\section*{The spherical $4f$ shell behind the rank-2 field--gradient relation}

\subsection*{Where the assumption enters}

I use SI units, give the electron the charge $-e$ and put the nucleus at the origin. The lattice charges lie outside the ion, so their potential $V$ obeys Laplace's equation within it. In the principal axes of $V_{ij}=\partial_i\partial_jV$, with $\eta=(V_{xx}-V_{yy})/V_{zz}$, the quadratic part of an electron's energy $-eV$ is
\begin{equation}
A_2^0(3z^2-r^2)+A_2^2(x^2-y^2),\qquad A_2^0=-\frac{eV_{zz}}{4},\qquad A_2^2=\eta A_2^0 .
\end{equation}
I let the closed shells respond linearly and isotropically, through Sternheimer factors. The $4f$ shell then feels the parameter $C=A_2^0\langle r^2\rangle(1-\sigma_2)$, and the lattice gradient reaches the nucleus as $(1-\gamma_\infty)V_{zz}$. Writing $W_{ij}$ for the total gradient at the nucleus and eliminating $V_{zz}$ through $W_{zz}=(1-\gamma_\infty)V_{zz}$, I obtain the apparent parameter
\begin{equation}
C_{\rm app}=-\frac{e}{4}\,\langle r^2\rangle\,\frac{1-\sigma_2}{1-\gamma_\infty}\,W_{zz}.
\label{eq:app}
\end{equation}
This elimination assumes that the open $4f$ shell adds no gradient of its own, as holds when it is spherical. I drop that assumption and compute
\begin{equation}
\rho=\frac{C_{\rm app}}{C}=\frac{W_{zz}}{(1-\gamma_\infty)V_{zz}} .
\end{equation}

\subsection*{The gradient of the open shell}

For Tm$^{3+}$ I take $4f^{12}$ in Russell--Saunders coupling and restrict the states to the Hund's-rule multiplet $^3H_6$, with $J=6$. By the Wigner--Eckart theorem, the sums of $(3z^2-r^2)/r^2$ and $(x^2-y^2)/r^2$ over the electrons become $\alpha_JO_2^0$ and $\alpha_JO_2^2$, where $O_2^0=3J_z^2-J(J+1)$ and $O_2^2=J_x^2-J_y^2$. The state $M=6$ has holes in the orbitals $m=3$ and $m=2$, whose averages of $3\cos^2\theta-1$ are $-2/3$ and $0$. A full shell sums to zero, so $66\alpha_J=2/3$ and $\alpha_J=1/99$. The crystal-field Hamiltonian is
\begin{equation}
H=B\,(O_2^0+\eta O_2^2)+H',\qquad B=\alpha_JC,
\end{equation}
where $H'$ collects ranks 4 and 6.

An electron contributes $-e(3z^2-r^2)/(4\pi\varepsilon_0r^5)$ to $W_{zz}$ and $-3e(x^2-y^2)/(4\pi\varepsilon_0r^5)$ to $W_{xx}-W_{yy}$. I assume that transitions among the crystal-field levels are fast compared with the nuclear precession, so the nucleus sees the thermal average $\langle\cdots\rangle_T$. I hold the lattice field, radial moments and Sternheimer factors independent of temperature. With $R_Q$ the shielding factor of the $4f$ gradient and $K=e\langle r^{-3}\rangle(1-R_Q)/(4\pi\varepsilon_0)$,
\begin{equation}
\begin{aligned}
W_{zz}&=(1-\gamma_\infty)V_{zz}-K\alpha_J\langle O_2^0\rangle_T,\\
W_{xx}-W_{yy}&=(1-\gamma_\infty)\eta V_{zz}-3K\alpha_J\langle O_2^2\rangle_T .
\end{aligned}
\label{eq:W}
\end{equation}
Both operators are traceless, so the assumption is recovered as $T\to\infty$, when the 13 states are equally populated.

\subsection*{The first correction}

I set $\beta=1/k_BT$ and $\langle X\rangle_0=\mathrm{Tr}\,X/13$. For traceless $O$ and $H$, expansion of the Boltzmann weights gives
\begin{equation}
\langle O\rangle_T=-\beta\langle OH\rangle_0+\frac{\beta^2}{2}\langle OH^2\rangle_0+\mathcal{O}(\beta^3).
\label{eq:series}
\end{equation}
Tensor operators of different rank are orthogonal under the trace, as are $O_2^0$ and $O_2^2$, so $H'$ drops out of the first term. Summing over $M$ gives $\langle(O_2^0)^2\rangle_0=1386$ and $\langle(O_2^2)^2\rangle_0=462$. To first order, therefore, $\langle O_2^0\rangle_T=-1386\,\beta B$ and $3\langle O_2^2\rangle_T=\eta\langle O_2^0\rangle_T$. Inserting these in Eq.~\eqref{eq:W} and using $1386\,\alpha_J^2=14/99$, I find
\begin{equation}
\rho=1-\frac{\Theta}{T}+\mathcal{O}(\beta^2),\qquad
k_B\Theta=\frac{7}{198}\,\frac{e^2\langle r^{-3}\rangle\langle r^2\rangle}{4\pi\varepsilon_0}\,
\frac{(1-R_Q)(1-\sigma_2)}{1-\gamma_\infty}.
\label{eq:first}
\end{equation}
Both lines of Eq.~\eqref{eq:W} acquire the same factor, so the asymmetry at the nucleus still equals $A_2^2/A_2^0$ at this order. The temperature $\Theta$ does not contain $V_{zz}$, so weakening the lattice field does not reduce the relative correction. The expansion requires crystal-field splittings small compared with $k_BT$, and it places no condition on $\Theta/T$.

For $\eta=0$ and $H'=0$, the next term of Eq.~\eqref{eq:series} follows from $\langle(O_2^0)^3\rangle_0=30294$:
\begin{equation}
\rho=1-\frac{\Theta}{T}+\frac{\Theta T_*}{T^2}+\mathcal{O}(\beta^3),\qquad k_BT_*=\frac{153}{14}B .
\label{eq:second}
\end{equation}
In the same case the full thermal sum is
\begin{equation}
\rho=1+\frac{k_B\Theta}{1386\,B}\,
\frac{\sum_{M=-6}^{6}o_M\exp(-\beta Bo_M)}{\sum_{M=-6}^{6}\exp(-\beta Bo_M)},\qquad o_M=3M^2-42 .
\label{eq:full}
\end{equation}

\subsection*{Size in a model of thulium ethylsulfate}

I model the thulium site by $\eta=0$ and $H'=0$, with assumed parameters throughout, so the numbers are the model's. With $a_0$ the Bohr radius, I assume $\langle r^2\rangle=0.7\,a_0^2$, $\langle r^{-3}\rangle=12\,a_0^{-3}$, $\sigma_2=0.7$, $R_Q=0.1$, $\gamma_\infty=-80$ and $V_{zz}=-1$~V/\AA$^2$. These give $C=14.7$~meV, $\Theta=313$~K and $T_*=18.8$~K.

I probe the gradient with a nuclear level of spin $I=3/2$ and assumed quadrupole moment $Q=-100$~fm$^2$. Its Hamiltonian $eQW_{zz}[3I_z^2-I(I+1)]/[4I(2I-1)]$ gives the splitting
\begin{equation}
\Delta=E_{\pm3/2}-E_{\pm1/2}=\tfrac12eQW_{zz}=\rho\,\Delta_\infty ,
\end{equation}
where the lattice term is $\Delta_\infty/h=97.9$~MHz. The table lists $\rho$ in the three forms, and the splitting from the full sum.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$T$ (K) & first order & second order & full sum & $\Delta/h$ (MHz)\\
\hline
100 & $-2.126$ & $-1.537$ & $-1.434$ & $-140.5$\\
200 & $-0.563$ & $-0.416$ & $-0.396$ & $-38.8$\\
300 & $-0.042$ & $0.023$ & $0.030$ & $2.9$\\
600 & $0.479$ & $0.495$ & $0.496$ & $48.6$\\
\hline
\end{tabular}
\end{center}

At 300~K the first correction, $\Theta/T=1.04$, is about as large as the lattice term, while the second-order term is 0.065. Equation~\eqref{eq:app} there returns $0.44$~meV, less than a tenth of $C$. By Eq.~\eqref{eq:full}, $d\rho/d\beta$ equals $-k_B\Theta/1386$ times the thermal variance of $O_2^0$, so $\rho$ falls monotonically on cooling. The splitting passes through zero at $290$~K, and below that temperature $C_{\rm app}$ has the wrong sign.

Temperature is varied in the plot of $\rho$ in its three forms, with $\Theta=313$~K and $T_*=18.8$~K held at the model's values. Above its zero at $290$~K the full sum approaches the spherical-shell value $\rho=1$ only slowly, as $1-\Theta/T$. On cooling, the first-order form falls increasingly below the full sum, while the second-order form stays much closer to it.

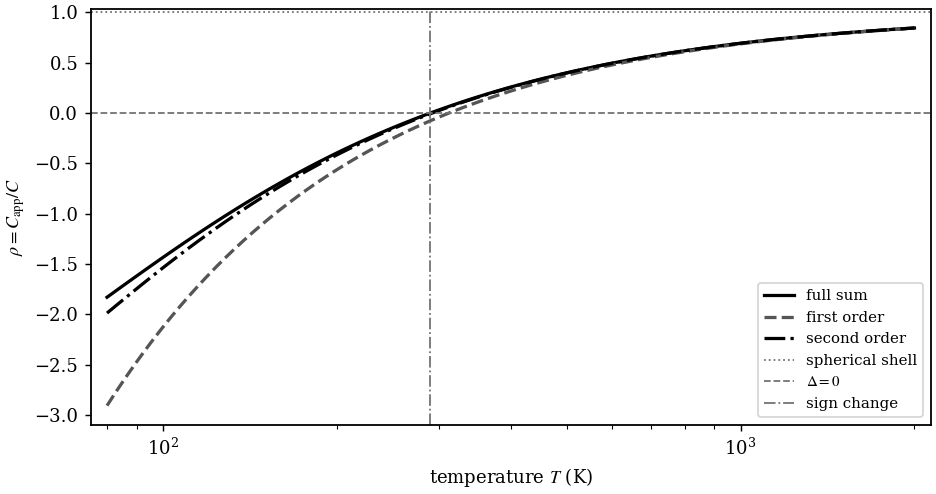

Readings at two temperatures $T_1$ and $T_2$ let me cancel the first correction without knowing $\Theta$, since Eq.~\eqref{eq:second} gives
\begin{equation}
\frac{T_2W_{zz}(T_2)-T_1W_{zz}(T_1)}{T_2-T_1}
=(1-\gamma_\infty)V_{zz}\left[1-\frac{\Theta T_*}{T_1T_2}+\mathcal{O}(\beta^3)\right].
\end{equation}
For 200 and 300~K the bracket is 0.90 at second order and 0.88 from the full sum. Used in place of $W_{zz}$ in Eq.~\eqref{eq:app}, this combination returns $13.0$~meV for the model's $C=14.7$~meV.